# Light-cone leakage of a Gaussian nanobeam cavity mode

## The claim and its conventions

**Student:** The claim is that a mirror strength rising linearly from the centre of a nanobeam cavity gives a Gaussian mode, and that the share of this mode inside the light cone is a difference of two complementary error functions. I object to both halves. The first seems to treat a tapered grating as if it were locally uniform. The second throws away an interference term.

**Lecturer:** Both objections can be settled in a model with two basis functions. First the conventions. The beam runs along $x$ and carries a grating of period $a$, so the edge of the Brillouin zone is at $K=\pi/a$. The field is a real scalar profile $E(x)$ oscillating at the frequency that belongs to the vacuum wavelength $\lambda$. A uniform, lossless cladding of index $n_c$ surrounds the beam. We put $k_c=2\pi n_c/\lambda$ and require $k_c<K$.

A Fourier component with wave number $k$ along the beam continues into the cladding with squared transverse wave number $k_c^2-k^2$. It propagates if $|k|<k_c$, which is the light cone, and it is evanescent if $|k|>k_c$. We define the leakage as

$$\eta=\frac{\int_{-k_c}^{k_c}|\hat E(k)|^2\,dk}{\int_{-\infty}^{\infty}|\hat E(k)|^2\,dk},\qquad \hat E(k)=\int_{-\infty}^{\infty}E(x)\,e^{-ikx}\,dx. \tag{1}$$

This is a share of spectral energy, a pure number, and no decay rate enters its definition.

**Student:** Does the mirror strength refer to the amplitude or to the intensity? A factor of two here ends up in an exponent.

**Lecturer:** To the amplitude. The mirror strength $\gamma$ is the decay constant of the field per unit length. The general statement takes as its premise a carrier, $\cos Kx$ or $\sin Kx$, under the even envelope

$$f(x)=\exp\left(-\int_0^{|x|}\gamma(x')\,dx'\right).$$

The transform then consists of two lobes, $\hat f(k-K)$ and $\hat f(k+K)$. If their product is dropped from $|\hat E|^2$, each lobe contributes the same amount to the numerator of (1), and each contributes the same amount to the denominator. The leakage becomes that of a single lobe,

$$\eta_0[f]=\frac{\int_{K-k_c}^{K+k_c}|\hat f(q)|^2\,dq}{\int_{-\infty}^{\infty}|\hat f(q)|^2\,dq}. \tag{2}$$

For $\gamma=2s|x|$ with $s>0$, the envelope is $f=e^{-sx^2}$ and its transform is $\hat f(q)=\sqrt{\pi/s}\,e^{-q^2/4s}$. Thus $|\hat f|^2$ is proportional to $e^{-q^2/2s}$, a normal distribution of variance $s$. With $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-t^2}dt$, equation (2) gives

$$\eta_0=\frac12\left[\operatorname{erfc}\frac{K-k_c}{\sqrt{2s}}-\operatorname{erfc}\frac{K+k_c}{\sqrt{2s}}\right]. \tag{3}$$

That is the statement we shall test.

## Two waves

**Student:** So far you have postulated the envelope. I want to see it come out of an equation of motion.

**Lecturer:** Describe the guided wave by an effective index $n_{\rm eff}$, put $\beta=2\pi n_{\rm eff}/\lambda$, and add a sinusoidal grating of period $a$:

$$E''+\left[\beta^2-4{K}\kappa(x)\sin 2{K}x\right]E=0. \tag{4}$$

The real function $\kappa(x)$ measures the depth of the grating and may have either sign. Define the detuning $\delta=(\beta^2-K^2)/2{K}$, and expand the field in the two standing waves at the zone edge:

$$E=u(x)\cos Kx+w(x)\sin Kx.$$

The product formulas for sines and cosines turn the left side of (4) into

$$\begin{aligned}&-2{K}\,(u'-\delta w+\kappa u)\sin Kx+2{K}\,(w'+\delta u-\kappa w)\cos Kx\\&+u''\cos Kx+w''\sin Kx-2{K}\kappa\,(u\sin 3Kx-w\cos 3Kx).\end{aligned}$$

The two-wave model is defined by omitting the second line, which holds the second derivatives of the envelopes and the third harmonics. Setting the two brackets of the first line to zero gives

$$u'=-\kappa u+\delta w,\qquad w'=-\delta u+\kappa w. \tag{5}$$

From here on, a mode means a square-integrable solution of (5).

**Student:** Why two basis functions? One would be smaller.

**Lecturer:** Take the single wave $e^{iKx}$. The grating turns it into $e^{-iKx}$ and $e^{3iKx}$ and returns nothing to $e^{iKx}$ itself. Its amplitude would obey $A'=i\delta A$, whose solutions have constant modulus, so nothing would be confined. Confinement needs the reflected wave as well, and the pair $e^{\pm iKx}$ is equivalent to our cosine and sine.

The pair also supplies the mirror strength. For constant $\kappa$, the square of the coefficient matrix of (5) is $\kappa^2-\delta^2$ times the unit matrix. The solutions vary as $e^{\pm\gamma x}$ with

$$\gamma=\sqrt{\kappa^2-\delta^2}.$$

The stop band is $|\delta|<|\kappa|$, and at its centre $\gamma=|\kappa|$.

**Student:** That is my first objection. You found $\gamma$ for constant $\kappa$. At the centre of the cavity $\gamma$ vanishes and the local decay length is infinite, so the grating cannot be called uniform over a decay length there.

**Lecturer:** We do not need it to be. Choose

$$\kappa(x)=2sx.$$

The grating fades to nothing at the centre and returns with the opposite sign, which amounts to a shift by half a period. At $\delta=0$ the two equations (5) decouple, whatever the shape of $\kappa$. Here they read $u'=-2sx\,u$ and $w'=2sx\,w$. The second gives $w\propto e^{+sx^2}$, which is not square-integrable, so $w=0$. The first gives $u=e^{-sx^2}$. If we choose $\kappa=-2sx$ instead, $u$ and $w$ exchange roles. The two gratings therefore have the modes

$$E_+=e^{-sx^2}\cos Kx,\qquad E_-=e^{-sx^2}\sin Kx. \tag{6}$$

In both, the local mirror strength is $|\kappa|=2s|x|$. The Gaussian solves (5) at every point, the centre included, and we made no assumption of local uniformity.

**Student:** You picked $\delta=0$ by hand. There might be other modes arbitrarily close to it.

**Lecturer:** Eliminate $w$ from (5), with $\kappa=2sx$:

$$-u''+4s^2x^2u=(\delta^2+2s)\,u.$$

This is the harmonic-oscillator equation. Its square-integrable solutions are $H_n(\sqrt{2s}\,x)\,e^{-sx^2}$, with $H_n$ the Hermite polynomials, and its eigenvalues are $2s(2n+1)$. Hence

$$\delta=\pm2\sqrt{ns},\qquad n=0,1,2,\dots$$

For $n\ge1$ the partner envelope is $w=(u'+2sx\,u)/\delta$. The Gaussian is the single mode with $n=0$, and its nearest neighbours are a detuning $2\sqrt s$ away.

## The interference term

**Student:** Then my second objection remains. The two lobes are amplitudes, and amplitudes add before they are squared.

**Lecturer:** So let us keep their product. The transforms of (6) are

$$\hat E_+=\tfrac12\left[\hat f(k-K)+\hat f(k+K)\right],\qquad \hat E_-=\tfrac1{2i}\left[\hat f(k-K)-\hat f(k+K)\right].$$

Since $(k-K)^2+(k+K)^2=2(k^2+K^2)$, the product of the lobes is a Gaussian centred at $k=0$. With the abbreviation $\varepsilon=e^{-K^2/2s}$,

$$|\hat E_\pm|^2=\frac{\pi}{4s}\left[e^{-(k-K)^2/2s}+e^{-(k+K)^2/2s}\pm2\varepsilon\,e^{-k^2/2s}\right]. \tag{7}$$

Each of the three Gaussians has the total area $\sqrt{2\pi s}$. Each of the first two has the share $\eta_0$ of its area inside the light cone. The third has the share

$$p=\operatorname{erf}\frac{k_c}{\sqrt{2s}},$$

where $\operatorname{erf}=1-\operatorname{erfc}$. Dividing as in (1), we obtain the leakage of the two modes with no term dropped:

$$\eta_\pm=\frac{\eta_0\pm\varepsilon p}{1\pm\varepsilon},\qquad \eta_\pm-\eta_0=\pm\frac{\varepsilon\,(p-\eta_0)}{1\pm\varepsilon}. \tag{8}$$

Formula (3) is what remains when $\varepsilon$ is set to zero.

**Student:** Can you tell the sign of the correction without numbers?

**Lecturer:** Yes. Regard (3) as a function of $K$. At $K=0$ it equals $p$, and for $K>0$ its derivative is

$$\frac{\partial\eta_0}{\partial K}=\frac{e^{-(K+k_c)^2/2s}-e^{-(K-k_c)^2/2s}}{\sqrt{2\pi s}}<0.$$

Therefore $0<p-\eta_0<1$, and (8) gives

$$\eta_-<\eta_0<\eta_+,\qquad |\eta_\pm-\eta_0|<\frac{\varepsilon}{1-\varepsilon}.$$

The general statement lies between the even mode and the odd mode.

**Student:** A small absolute error is no comfort when $\eta_0$ is small too. Look at $k=0$ in (7). There the interference term is as large as the other two together. It doubles the spectrum of the even mode and cancels that of the odd mode, in the very middle of the light cone.

**Lecturer:** It does. To see how much that point weighs, rewrite (7) as

$$|\hat E_\pm|^2=\frac{\pi}{2s}\,e^{-(k^2+K^2)/2s}\left[\cosh\frac{Kk}{s}\pm1\right]. \tag{9}$$

The interference is the $\pm1$. It competes with the hyperbolic cosine in a strip where $|k|$ is of order $s/K$ or less. At the edges of the cone, which are the points nearest to the carriers, the spectrum of the even mode is $e^{-k_c^2/2s}\cosh^2(Kk_c/2s)$ times its value in the middle. Since $k_c<K$, this ratio is exponentially large for $s\ll Kk_c$.

For the relative error, let $s\to0$ at fixed $K$ and $k_c$, and put $z=(K-k_c)/\sqrt{2s}$. The second term of (3) falls faster than the first, by a factor of order $e^{-2k_cK/s}$. The large-argument form of the error function then gives

$$\eta_0\sim\frac{e^{-z^2}}{2\sqrt\pi\,z}. \tag{10}$$

In the same limit $p\to1$, so (8) yields

$$\frac{\eta_\pm-\eta_0}{\eta_0}\sim\pm2\sqrt\pi\,z\,\exp\left[-\frac{k_c(2{K}-k_c)}{2s}\right]. \tag{11}$$

The relative error vanishes exponentially. The leakage is set by the distance $K-k_c$ from a carrier to the edge of the cone, whereas the overlap is set by the longer distance $K$ from a carrier to the middle.

## Numbers

**Student:** What do these formulas give for a lithium niobate nanobeam at 1550 nm?

**Lecturer:** We represent the patterned beam by an assumed effective index of 1.4 and its surroundings by an assumed cladding index of 1. For the taper we assume $s=$ 0.1 µm⁻². The results belong to this model and are not properties of lithium niobate.

The condition $\delta=0$ means $\beta=K$, so the period is $a=\lambda/2n_{\rm eff}=$ 554 nm. The carrier is at $K=$ 5.68 µm⁻¹ and the edge of the cone is at $k_c=$ 4.05 µm⁻¹, a distance of 1.62 µm⁻¹ below it. The neighbouring modes are detuned by $2\sqrt s=$ 0.632 µm⁻¹.

We measure the size of the mode by the root-mean-square width of $f^2$, which is $\sigma=1/(2\sqrt s)=$ 1.58 µm. Then $z=$ 3.63, and (3) gives $\eta_0=$ 1.47 × 10⁻⁷. The asymptotic form (10) gives 1.52 × 10⁻⁷.

As for your point $k=0$, equation (9) makes the spectrum of the even mode at the edge of the cone 4.2 × 10⁶³ times its value in the middle. The relative correction from (8) is 7.9 × 10⁻⁶⁴.

**Student:** Then this example cannot distinguish (3) from (8). Push it until they separate.

**Lecturer:** Keep $K$ and $k_c$, and let $s$ run through the following assumed values. The modes (6) solve the model (5) for each of them.

| $s$ (µm⁻²) | $\sigma/a$ | $\eta_0$ | $\eta_+$ | $\eta_-$ | $(\eta_+-\eta_0)/\eta_0$ |
|---|---|---|---|---|---|
| 0.05 | 4.04 | 2.06 × 10⁻¹³ | 2.06 × 10⁻¹³ | 2.06 × 10⁻¹³ | 6.5 × 10⁻¹²⁸ |
| 0.1 | 2.86 | 1.47 × 10⁻⁷ | 1.47 × 10⁻⁷ | 1.47 × 10⁻⁷ | 7.9 × 10⁻⁶⁴ |
| 0.2 | 2.02 | 1.44 × 10⁻⁴ | 1.44 × 10⁻⁴ | 1.44 × 10⁻⁴ | 7.5 × 10⁻³² |
| 1 | 0.903 | 0.0525 | 0.0525 | 0.0525 | 1.8 × 10⁻⁶ |
| 10 | 0.286 | 0.303 | 0.386 | 0.179 | 0.27 |

In the fourth row $\sigma$ is already shorter than one period, and the relative correction is still 1.8 × 10⁻⁶. In the last row $\sigma$ is less than a third of a period and $\varepsilon=$ 0.200. There the even mode has more than twice the leakage of the odd mode, a difference that (3) does not contain.

**Student:** The first three rows change by many orders of magnitude for a modest change of width. What controls that?

**Lecturer:** Express the exponent of (10) through the width and the indices:

$$z^2=2\sigma^2(K-k_c)^2=8\pi^2\,(n_{\rm eff}-n_c)^2\,\frac{\sigma^2}{\lambda^2}.$$

The exponent is quadratic in the width, so doubling $\sigma$ multiplies it by four. It is also quadratic in the index difference. Raise the cladding index to an assumed 1.2, with $n_{\rm eff}$ unchanged and $s=$ 0.1 µm⁻², and (3) goes from 1.47 × 10⁻⁷ to 0.00518.

## Other mirrors in the same model

**Student:** Perhaps the width does all the work, and any envelope equally wide would leak as little.

**Lecturer:** Test that with abrupt mirrors, $\kappa=\kappa_0\operatorname{sgn}x$. The equations (5) again decouple at $\delta=0$, and the mode is $E=e^{-\kappa_0|x|}\cos Kx$. The mean square width of its squared envelope is $1/(2\kappa_0^2)$, so it matches the Gaussian's when $\kappa_0=\sqrt{2s}$. Its transform and norm are

$$\hat E=\frac{\kappa_0}{\kappa_0^2+(k-K)^2}+\frac{\kappa_0}{\kappa_0^2+(k+K)^2},\qquad \int_{-\infty}^{\infty}E^2\,dx=\frac12\left[\frac1{\kappa_0}+\frac{\kappa_0}{\kappa_0^2+K^2}\right].$$

By Parseval's theorem, the denominator of (1) is $2\pi$ times this norm. For $s=$ 0.1 µm⁻² the matching strength is $\kappa_0=$ 0.447 µm⁻¹, and integration over the cone gives $\eta=$ 0.00474. That is 3.2 × 10⁴ times the leakage of the even Gaussian mode of the same width. The cusp at the centre gives lobes with tails falling as $1/q^2$, and those tails reach into the cone.

The plot below follows the leakage of this mode as $s$ varies, with $\kappa_0=\sqrt{2s}$, together with the Gaussian results (3) and (8), at fixed $K=$ 5.68 µm⁻¹ and $k_c=$ 4.05 µm⁻¹. The three Gaussian curves separate only where $\sigma$ is well below one period, and for such narrow modes the abrupt mirrors leak about as much. As $s$ falls and the modes widen, the Gaussian leakage drops exponentially, while the tails let that of the abrupt mirrors drop only as a power of $s$.

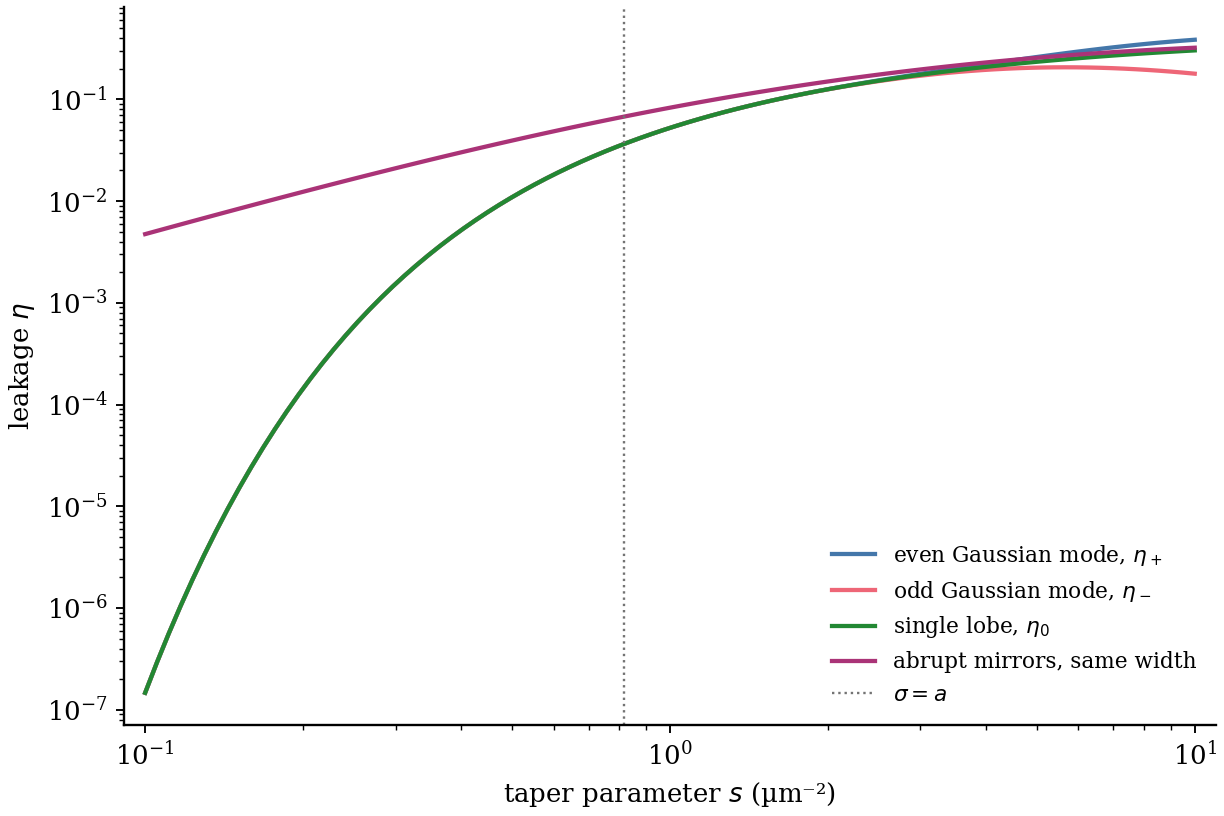

**Student:** With such tails, can you still drop the product of the lobes?

**Lecturer:** No. Put $\rho=k_c/K$ and let $\kappa_0\to0$. Inside the cone the squared lobes become $\kappa_0^2/(K\mp k)^4$, and their product becomes $\kappa_0^2/(K^2-k^2)^2$. Integration gives

$$\eta\sim\frac{2\kappa_0^3}{\pi K^3}\,(D+X),$$

$$D=\frac13\left[\frac1{(1-\rho)^3}-\frac1{(1+\rho)^3}\right],\qquad X=\frac{\rho}{1-\rho^2}+\operatorname{artanh}\rho.$$

The single-lobe formula (2) yields the term $D$, and the interference yields $X$. Both carry the same power of $\kappa_0$, so the relative correction tends to the constant $X/D$, which is 0.165 for our indices. Widening this mode does not remove the correction. The vanishing relative error in (11) comes from the rapid fall of the Gaussian lobes.

**Student:** One more objection. Your $\kappa$ grows without bound. At $|x|=K/8s$, which is 7.09 µm here, the modulation amplitude $4|\kappa|K$ in (4) equals $\beta^2$ itself. What happens if the mirror strength saturates before that?

**Lecturer:** Keep the slope $2s$ at the centre and let the strength level off at $\kappa_m$:

$$\kappa(x)=\kappa_m\tanh\frac x\ell,\qquad \ell=\frac{\kappa_m}{2s}.$$

At $\delta=0$, equation (5) gives the envelope

$$f=\operatorname{sech}^\nu\frac x\ell,\qquad \nu=\kappa_m\ell=\frac{\kappa_m^2}{2s}.$$

Since $\ell^2=\nu/2s$, the expansion of $\nu\ln\cosh(x/\ell)$ shows that $f\to e^{-sx^2}$ as $\nu\to\infty$ at fixed $s$.

For even integer $\nu$ the transform is elementary. Write $g_\nu(t)=\operatorname{sech}^\nu t$, so that $\hat f(q)=\ell\,\hat g_\nu(Q)$ with $Q=q\ell$. Differentiating twice gives $g_\nu''=\nu^2g_\nu-\nu(\nu+1)\,g_{\nu+2}$. The transform of this relation generates the whole series from the standard Fourier pair for $\nu=2$:

$$\hat g_2(Q)=\frac{\pi Q}{\sinh(\pi Q/2)},\qquad \hat g_{\nu+2}(Q)=\frac{\nu^2+Q^2}{\nu(\nu+1)}\,\hat g_\nu(Q).$$

We insert these into (2), with $s=$ 0.1 µm⁻² and three assumed values of $\nu$. In each case the relative modulation $4\kappa_m/K$ stays below one.

| $\nu$ | $\kappa_m$ (µm⁻¹) | $4\kappa_m/K$ | $\eta_0[f]$ | Ratio to (3) |
|---|---|---|---|---|
| 2 | 0.632 | 0.446 | 4.51 × 10⁻⁶ | 30.7 |
| 4 | 0.894 | 0.630 | 1.72 × 10⁻⁶ | 11.7 |
| 8 | 1.26 | 0.892 | 7.32 × 10⁻⁷ | 4.99 |

All three exceed the Gaussian value, and the excess shrinks down the table as the ceiling is raised. At large $Q$ these transforms fall as $Q^{\nu-1}e^{-\pi Q/2}$, with an exponent linear in the wave number where the Gaussian has a quadratic one.

**Student:** So the slope of the mirror strength at the centre does not fix the leakage. The linear rise along the whole beam is a premise of (3).

**Lecturer:** Yes. The premises are a scalar field governed by the two-wave equations (5), a lossless uniform cladding with $k_c<K$, and a grating $\kappa=\pm2sx$ for all $x$, which changes sign at the centre and has the mirror strength $2s|x|$. Under them the mode at $\delta=0$ has the envelope $e^{-sx^2}$, and its leakage is given by (8). Dropping the overlap of the lobes gives

$$\eta_0=\frac12\left[\operatorname{erfc}\frac{\pi/a-k_c}{\sqrt{2s}}-\operatorname{erfc}\frac{\pi/a+k_c}{\sqrt{2s}}\right],$$

which lies between the values for the odd and the even mode and differs from either by less than $\varepsilon/(1-\varepsilon)$, with $\varepsilon=e^{-\pi^2/(2sa^2)}$.